# Aperture-lens divergence of a grid-extracted ion beam

## Statement

Ions of charge $q$ and mass $M$ start from rest on a plane, are accelerated across a gap of length $d$ by a voltage $V$, and leave through a round hole of radius $a\ll d$ in a thin conducting plate. Beyond the plate the space is field-free. The hole then acts as a thin diverging lens of focal length

$$f=-4\frac{V}{F},$$

where $F$ is the accelerating field that the planar gap has at the plate. The two limiting cases are

| Gap condition | $F$ | $f$ | Slope of a ray that arrives parallel at radius $r$ |
|---|---|---|---|
| no space charge | $V/d$ | $-4d$ | $r/(4d)$ |
| Child limit | $\frac{4}{3}\frac{V}{d}$ | $-3d$ | $r/(3d)$ |

The slope does not contain $q$ or $M$, and at fixed gap condition it does not contain $V$.

**Conventions.** The $z$ axis is the hole axis and points along the beam. The emission plane is at $z=-d$ and the plate at $z=0$. With $\phi$ the electrostatic potential, $U=\phi(-d)-\phi$ is the voltage through which an ion has fallen, so its kinetic energy is $qU$ and the electric field is $\mathbf E=+\nabla U$. At the plate $U=V$ and the speed is $v=\sqrt{2qV/M}$. A ray that arrives parallel to the axis at radius $r$ leaves with slope $r'=dr/dz=-r/f$, so a negative $f$ means divergence. Slopes are small and equal the angle in radians to first order.

**Child limit.** This is the steady planar flow in which the field at the emission plane has dropped to zero. Its current density is

$$J_{\rm C}=\frac{4\varepsilon_0Vv}{9d^2}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\,\frac{V^{3/2}}{d^2}.$$

**Between the limits.** Let $s$ be the fraction of the exit field $F$ that space charge has added since the emission plane, so that the field there is $(1-s)F$ with $0\le s\le1$. Then

$$\frac{J}{J_{\rm C}}=\frac{s(3-2s)^2}{(2-s)^3},\qquad f=-3d\,\frac{(2-s)^2}{3-2s}.$$

| $s$ | $J/J_{\rm C}$ | $-f/d$ |
|---|---|---|
| 0 | 0 | 4 |
| 0.250 | 0.292 | 3.67 |
| 0.500 | 0.593 | 3.38 |
| 0.750 | 0.864 | 3.12 |
| 1 | 1 | 3 |

## Cl$_2^+$ at low energy

Take singly charged Cl$_2^+$ of mass 70.9 amu, a voltage of 100 V, a gap of 2 mm and a hole of radius 0.1 mm, at the Child limit. The ratio $a/d$ is 0.0500.

| Quantity | Formula | Value |
|---|---|---|
| ion speed at the plate | $v$ | 1.65 × 10⁴ m/s |
| current density | $J_{\rm C}$ | 1.62 A/m² |
| focal length | $-3d$ | −6 mm |
| slope at the rim, $r\to a$ | $\theta_a=a/(3d)$ | 16.7 mrad |
| the same as an angle | $\arctan\theta_a$ | 0.955 degrees |
| rms slope, uniformly filled hole | $\theta_a/\sqrt2$ | 11.8 mrad |
| transverse energy at the rim | $qV\theta_a^2$ | 27.8 meV |

The rms value follows from $\langle r^2\rangle=a^2/2$ for a uniformly filled disk. The transverse energy is $M(v\theta_a)^2/2$.

**At the wafer.** Traced backwards, the outgoing rays meet on the axis at $z=-3d$, which lies $2d$ behind the emission plane. If the region behind the plate stays field-free over a distance $L$, the beam radius at the wafer is

$$R=a\left(1+\frac{L}{3d}\right).$$

For $L=$ 20 mm this is 0.433 mm. A rim ion that enters a trench of depth $h$ in a wafer normal to the axis, and travels straight inside it, reaches the bottom displaced by $h\theta_a$. For $h=$ 1000 nm the displacement is 16.7 nm.

**Current for a prescribed divergence.** One hole passes $I=\pi a^2J_{\rm C}$. Inserting $a=3d\theta_a$ removes the gap length:

$$I=4\pi\varepsilon_0\sqrt{\frac{2q}{M}}\,V^{3/2}\theta_a^2.$$

In the example $I=$ 5.10 × 10⁻⁸ A. At fixed voltage and ion species, halving the rim slope divides the Child-limited current per hole by four, whatever gap is chosen.

## First derivation: flux and impulse

This route finds the sideways impulse from Gauss's law and the gap field by following one ion in time.

### The kick at the hole

Surround the axis by a cylinder of radius $r<a$ that reaches from $z=-\ell$ to $z=+\ell$, with $a\ll\ell\ll d$. It passes through the open hole. Its end faces lie far enough from the hole that the field on them is the undisturbed one: $E_0(-\ell)$ on the left, where $E_0(z)$ is the field of the planar gap, and zero on the right.

Let $\rho(z)$ be the charge density of the planar gap for $z<0$, and let the net charge density be zero for $z>0$. Gauss's law for the cylinder reads

$$2\pi r\int_{-\ell}^{\ell}E_r\,dz-\pi r^2E_0(-\ell)=\frac{\pi r^2}{\varepsilon_0}\int_{-\ell}^{0}\rho\,dz .$$

In the planar gap $dE_0/dz=\rho/\varepsilon_0$, so the right side equals $\pi r^2[F-E_0(-\ell)]$. The terms with $E_0(-\ell)$ cancel, and

$$\int_{-\ell}^{\ell}E_r\,dz=\frac{rF}{2}.$$

The space charge inside the cylinder therefore enters through the exit field $F$ alone.

To leading order in $\ell/d$ the ion crosses this short region at constant speed $v$ and constant radius $r$. With $dt=dz/v$ its radial momentum becomes

$$p_r=q\int E_r\,dt=\frac{qrF}{2v}.$$

Division by the axial momentum $Mv$ and use of $Mv^2=2qV$ give

$$r'=\frac{qrF}{2Mv^2}=\frac{r}{4}\frac{F}{V}.$$

The slope is positive, so the ray moves away from the axis. Comparison with $r'=-r/f$ yields $f=-4\frac{V}{F}$.

### The gap field from the ion's clock

In steady planar flow $J=\rho\,\dot z$ is the same at every plane. The field felt by a moving ion therefore changes at the rate

$$\frac{dE}{dt}=\dot z\,\frac{dE}{dz}=\frac{\rho\,\dot z}{\varepsilon_0}=\frac{J}{\varepsilon_0},$$

which is constant. Let the ion start at $t=0$ and reach the plate at $t=T$. By the definition of $s$,

$$E(t)=F\left(1-s+\frac{st}{T}\right),\qquad J=\frac{\varepsilon_0sF}{T}.$$

The equation of motion $M\ddot z=qE$, integrated from rest, gives

$$\dot z(t)=\frac{qF}{M}\left[(1-s)t+\frac{st^2}{2T}\right].$$

At $t=T$ this is the exit speed, and its integral from 0 to $T$ is the gap length:

$$v=\frac{qFT}{M}\,\frac{2-s}{2},\qquad d=\frac{qFT^2}{M}\,\frac{3-2s}{6}.$$

With $V=Mv^2/(2q)$, the time $T$ drops out of the combination

$$\frac{Fd}{V}=\frac{2qFd}{Mv^2}=\frac{4(3-2s)}{3(2-s)^2}.$$

Insertion into $f=-4\frac{V}{F}$ gives

$$f=-3d\,\frac{(2-s)^2}{3-2s}.$$

For $s=0$ there is no space charge and $f=-4d$. For $s=1$ the field at the emission plane is zero and $f=-3d$. The parallel ray then leaves with slope $r/(3d)$, as stated.

### The current between the limits

The expressions for $v$ and $d$ also give the transit time,

$$T=\frac{d}{v}\,\frac{3(2-s)}{3-2s}.$$

Together with $F$ this turns $J=\varepsilon_0sF/T$ into

$$J=\frac{4\varepsilon_0Vv}{9d^2}\,\frac{s(3-2s)^2}{(2-s)^3}.$$

At $s=1$ the last factor is 1, which identifies $J_{\rm C}$. The logarithmic derivatives are

$$\frac{d\ln J}{ds}=\frac{6(1-s)}{s(2-s)(3-2s)},\qquad
\frac{d\ln|f|}{ds}=-\frac{2(1-s)}{(2-s)(3-2s)}.$$

For $0<s<1$ the first is positive and the second negative. As the current rises from zero to $J_{\rm C}$ at fixed $V$ and $d$, the focal length shortens steadily from $4d$ to $3d$ in magnitude, and the slope at a given $r$ grows from $r/(4d)$ to $r/(3d)$.

The steady shortening of the focal length with rising current is plotted here as $-f/d$ against $J/J_{\rm C}$, with $V$ and $d$ held fixed and $s$ eliminated between the two expressions. The curve runs from the value without space charge down to the Child limit and stays close to a straight line.

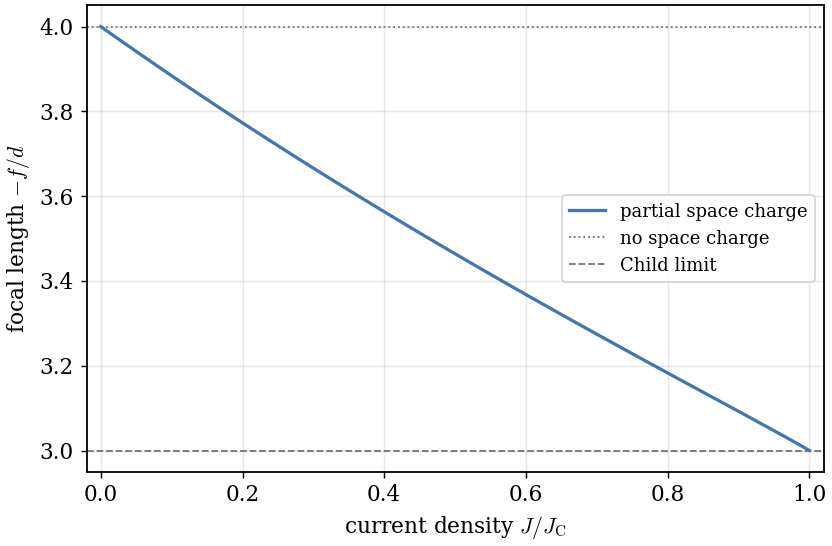

## Second derivation: hole potential and action

This route writes down the potential of the hole, solves the Hamilton–Jacobi equation to first order, and takes the gap field from a momentum balance.

### The gap field from momentum balance

Without space charge $U$ is linear in $z$, so $F=V/d$.

At the Child limit, consider the layer between the emission plane and a plane where the fallen voltage is $U$. The electric force per unit area on the ions in it is

$$\int\rho E\,dz=\int\varepsilon_0\frac{dE}{dz}E\,dz=\frac{\varepsilon_0E^2}{2},$$

because $E$ vanishes at the emission plane. In steady flow this force equals the momentum carried out per unit area and time. The ions enter at rest and leave with speed $\sqrt{2qU/M}$, hence

$$\frac{\varepsilon_0E^2}{2}=\frac{J}{q}\,M\sqrt{\frac{2qU}{M}}.$$

Thus $E$ is proportional to $U^{1/4}$, and with $E=F$ at $U=V$,

$$E=F\left(\frac UV\right)^{1/4}.$$

Since $dz=dU/E$, the gap length is

$$d=\int_0^V\frac{dU}{E}=\frac VF\int_0^1u^{-1/4}\,du=\frac{4}{3}\frac{V}{F}.$$

This gives $F=\frac{4}{3}\frac{V}{d}$.

### The potential of the hole

Let $U_0(z)$ be the potential function with the hole closed. Near the plate it is $V+Fz$ for $z<0$, to first order in $z/d$, and $V$ for $z>0$. Opening the hole adds a correction $\psi$, so $U=U_0+\psi$. The charge density is taken as unchanged, so $\psi$ obeys Laplace's equation on each side of the plate plane. It must vanish on the metal and far from the hole.

The slope of $U_0$ drops by $F$ at $z=0$. In the open hole the total field is continuous, so $\partial\psi/\partial z$ must rise by $F$ there. With $\psi$ even in $z$ this means

$$\left.\frac{\partial\psi}{\partial z}\right|_{z=0^+}=\frac F2\qquad(r<a).$$

Use oblate spheroidal coordinates $\zeta\ge0$ and $0\le\mu\le1$, defined by

$$|z|=a\zeta\mu,\qquad r^2=a^2(1+\zeta^2)(1-\mu^2).$$

The hole is $\zeta=0$ and the metal is $\mu=0$. For axial symmetry Laplace's equation becomes

$$\frac{\partial}{\partial\zeta}\left[(1+\zeta^2)\frac{\partial\psi}{\partial\zeta}\right]+\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial\psi}{\partial\mu}\right]=0.$$

The required solution is

$$\psi=-\frac{Fa}{\pi}\,\mu\,Q(\zeta),\qquad Q=1-\zeta\,\mathrm{arccot}\,\zeta .$$

Each condition can be checked:

- **Laplace's equation.** One has $(1+\zeta^2)Q'=\zeta-(1+\zeta^2)\,\mathrm{arccot}\,\zeta$, whose derivative is $2Q$. The $\mu$ part gives $-2\mu$. The two terms cancel.
- **Metal and infinity.** The factor $\mu$ vanishes on the metal, and $Q\to0$ as $\zeta\to\infty$.
- **Hole.** At $\zeta=0$ and fixed $r$, $dz=a\mu\,d\zeta$. With $Q'(0)=-\pi/2$ the derivative $\partial\psi/\partial z$ is $F/2$.

### The sideways derivative along a straight line

At fixed $z$ the coordinate relations give

$$\frac{\partial\zeta}{\partial r}=\frac{r\zeta}{a^2(\zeta^2+\mu^2)},\qquad
\frac{\partial\mu}{\partial r}=-\frac{r\mu}{a^2(\zeta^2+\mu^2)}.$$

Applying them to $\psi$, and using $Q-\zeta Q'=1/(1+\zeta^2)$, one finds

$$\frac{\partial\psi}{\partial r}=\frac{F}{\pi a}\,\frac{r\mu}{(1+\zeta^2)(\zeta^2+\mu^2)}.$$

Along a line of fixed $r<a$ on the side $z>0$,

$$dz=a\,\frac{\zeta^2+\mu^2}{\mu(1+\zeta^2)}\,d\zeta .$$

The product is free of $\mu$. The two sides contribute equally, so

$$\int_{-\infty}^{\infty}\frac{\partial\psi}{\partial r}\,dz=\frac{2Fr}{\pi}\int_0^\infty\frac{d\zeta}{(1+\zeta^2)^2}=\frac{2Fr}{\pi}\cdot\frac\pi4=\frac{Fr}{2}.$$

The result is linear in $r$ at every fixed $r<a$.

### From action to slope

For ions of one total energy the momentum is $\nabla W$, where the action $W$ obeys

$$|\nabla W|^2=2MqU .$$

Write $W=W_0(z)+W_1(r,z)$. The zeroth order gives $dW_0/dz=p_0(z)=\sqrt{2MqU_0}$. The terms of first order in $\psi$ give

$$2p_0\frac{\partial W_1}{\partial z}=2Mq\psi .$$

The incoming rays are parallel, so $W_1$ vanishes upstream of the hole. Since $\partial\psi/\partial r$ is concentrated within distances of order $a$ from the plate, $p_0$ may be replaced by its value $Mv$ at the plate to leading order in $a/d$. Downstream the radial momentum is then

$$p_r=\frac{\partial W_1}{\partial r}=\frac qv\int_{-\infty}^{\infty}\frac{\partial\psi}{\partial r}\,dz=\frac{qFr}{2v}.$$

Division by $Mv$ gives

$$r'=\frac{qFr}{2Mv^2}=\frac{r}{4}\frac{F}{V},\qquad f=-4\frac{V}{F}.$$

With $F=V/d$ this is $f=-4d$. With $F=\frac{4}{3}\frac{V}{d}$ it is $f=-3d$, and the parallel ray leaves with slope $r/(3d)$.

## What each route assumes

**Both routes** use these premises:

- The emission plane is flat and fixed, and the ions leave it at rest and move without collisions.
- The flow is steady and its magnetic forces are left out.
- The hole is round and isolated, and the result is the leading order in $a/d$ at fixed $r/a<1$. Rim values are the limit $r\to a$ of that leading order.
- The hole does not alter the charge density in the gap.
- Behind the plate the net charge density is zero. At finite current this requires that the ion charge be compensated there.

**The first route** further assumes that the disturbance of the field has faded at a distance $\ell$ with $a\ll\ell\ll d$. It does not need the shape of the potential in the hole. The plate may have a finite thickness, provided that it fits within the length $2\ell$, because the flux balance involves the end faces and the enclosed charge alone. Its treatment of the gap covers every current from zero to $J_{\rm C}$.

**The second route** assumes a plate of zero thickness, since the spheroidal solution places the metal on the plane $z=0$. It also assumes that $\psi$ is small compared with $V$, so that the action can be expanded. The largest magnitude of $\psi$ occurs at the hole centre and is $Fa/\pi$; at the Child limit its ratio to $V$ is $4a/(3\pi d)$, which is 0.0212 in the example. In return this route supplies the fading of the disturbance that the first one presupposes.